# Which precipitate loses cobalt faster?

Three spherical CoSi₂ precipitates sit in silicon at 1273 K, each alone, with the distant silicon held at the flat-interface solubility $c_\infty$. The curves come from a continuum model with assumed interface energies $\gamma$, local equilibrium at each interface and steady diffusion outwards. Nasrin and Tevita are looking at panel (c), where $c(R)$ is the cobalt concentration at distance $R$ from the centre. They want to know whether the blue or the green precipitate releases more cobalt atoms per second.

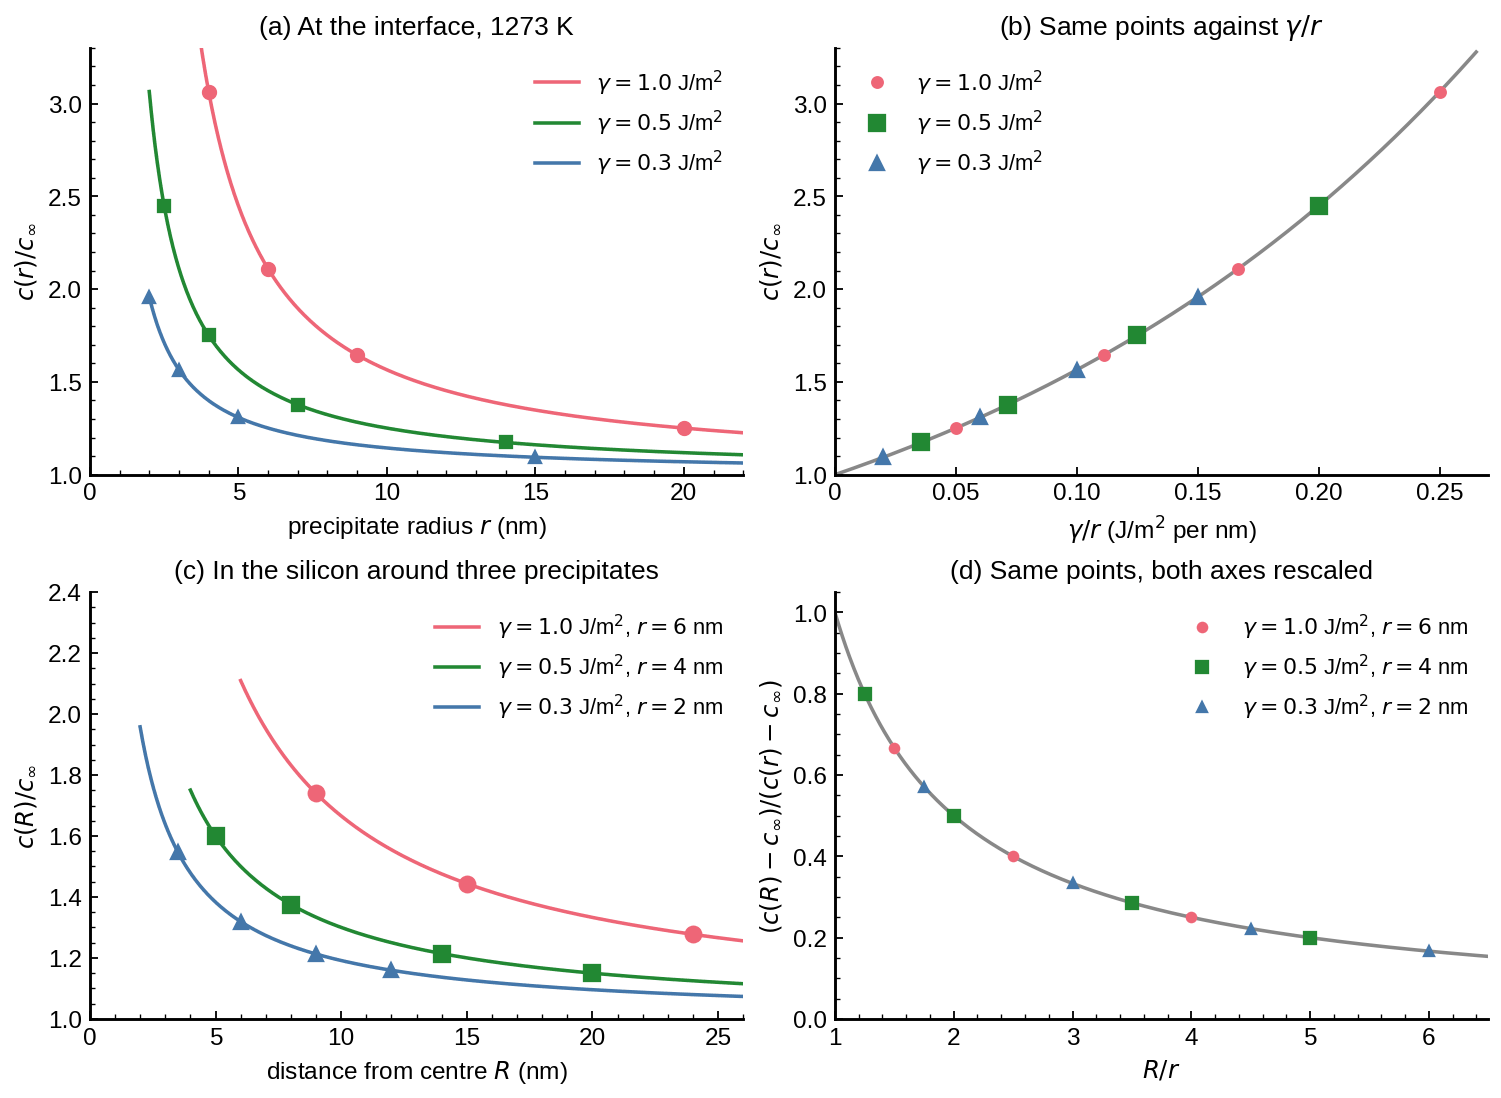

**Nasrin:** Blue. Its curve starts higher than green's and falls more steeply from the interface. A steeper gradient means a larger flux.

**Tevita:** I say the panel shows green releasing more. Beyond 4 nm, where both curves exist, green is always on top.

**Nasrin:** That's a concentration. Why should it tell you about a current?

**Tevita:** Because in steady diffusion the same number of atoms per second, $I$, crosses every sphere around the precipitate. With diffusion coefficient $D$, that gives

$$c(R)-c_\infty=\frac{I}{4\pi D R}.$$

At a common $R$, the curve with the larger excess carries the larger current. You can also compare at a common height, and then the currents are in the ratio of the distances. Start at the blue triangle at 9 nm and go right, at constant height, until you meet a green square.

**Nasrin:** There is one at practically the same height. Its distance divided by nine is about 1.6. So green releases about 1.6 times as many atoms per second, although its interface concentration is lower.

**Tevita:** And your steep gradient is real. It gives the flux through each square nanometre of interface, but green has four times the area.

**Nasrin:** Then blue's flux per area must be $4/1.6$, or 2.5 times green's. That still leaves green ahead in total. Which one is shrinking faster relative to its size?

**Tevita:** Compare the stocks. Green has twice the radius, so it holds eight times the cobalt.

**Nasrin:** Eight times the stock, drained 1.6 times as fast. Blue is losing its cobalt, as a fraction of what it has, five times as quickly.

**Tevita:** At these radii, yes. The rates change as the precipitates shrink. And we needed no value for $D$ or $c_\infty$, since both are the same for the two precipitates.

**Nasrin:** Let me try salmon against green. I take the salmon circle at 24 nm and go left at its height to the green curve. There's no marker there, so I read the distance off the axis and divide it into 24.

**Tevita:** What do you get?

**Nasrin:** A little over two. Salmon releases more than twice as many atoms per second as green, but it holds $(6/4)^3\approx3.4$ times the cobalt. So green is losing the larger fraction.